# Sound speeds set a ceiling on heat flow

Horizontally runs the slowness along an aluminium–sapphire interface, $p=\sin\theta/v$ (angle from the normal $\theta$, sound speed $v$); vertically, the contribution to $G/T^3$, where $G$ is boundary conductance and $T$ temperature. Area is therefore $G/T^3$.

All four curves rise from zero. The solid salmon curve, shaded beneath, has two rounded humps, drops sharply near 92 µs/m and ends near 155. Blue dash-dotted and grey dotted sawteeth share those edges, with grey highest of the three. The green dashed sawtooth follows blue at first, but continues to about 329.

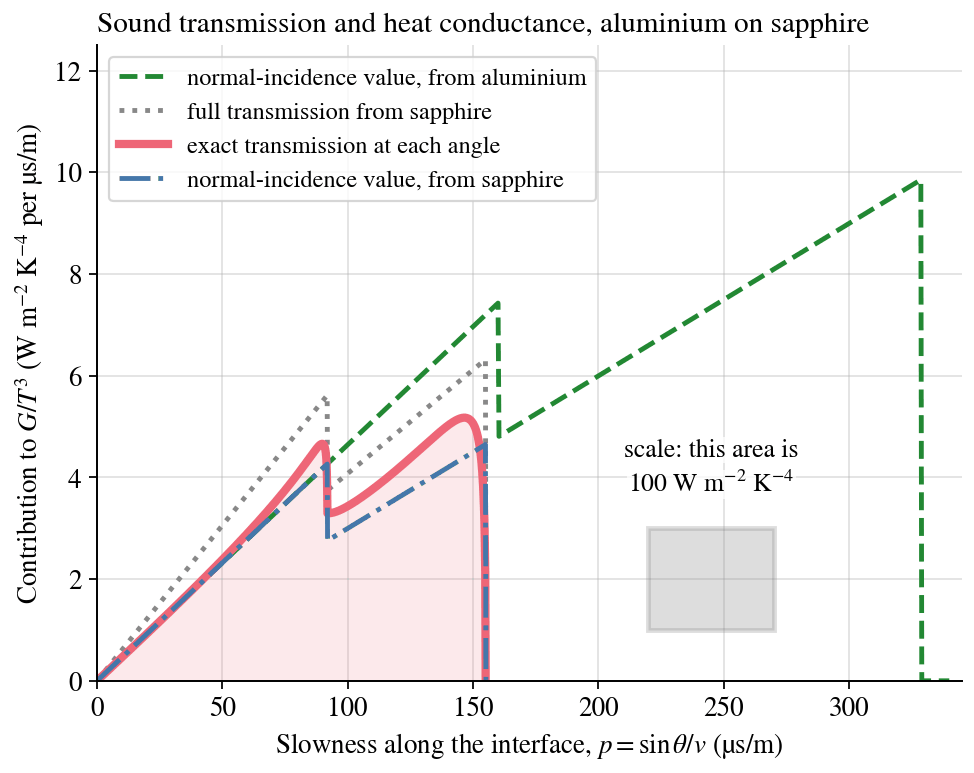

## From pulse timing to heat flow

The salmon edges are reciprocal sound speeds in sapphire: $1/(155\ \text{µs/m})\approx6.5$ km/s for transverse waves, and 10.9 km/s for longitudinal ones. Ultrasonic timing can supply both. Below about 10 K, heat-carrying phonons travel at nearly these speeds, which therefore also fix the dotted outline. Its triangle and trapezium, with heights read at the edges, enclose about 576 W m⁻² K⁻⁴: the most sapphire's phonons can deliver.

The shaded area is 474.5, so the flux-weighted transmission from sapphire is $474.5/576\approx0.82$.

This low-temperature result holds for isotropic continua, a flat bonded interface and phonons alone, with each side's temperature being that of its incident phonons. A thermometer reading local temperatures would need a correction first.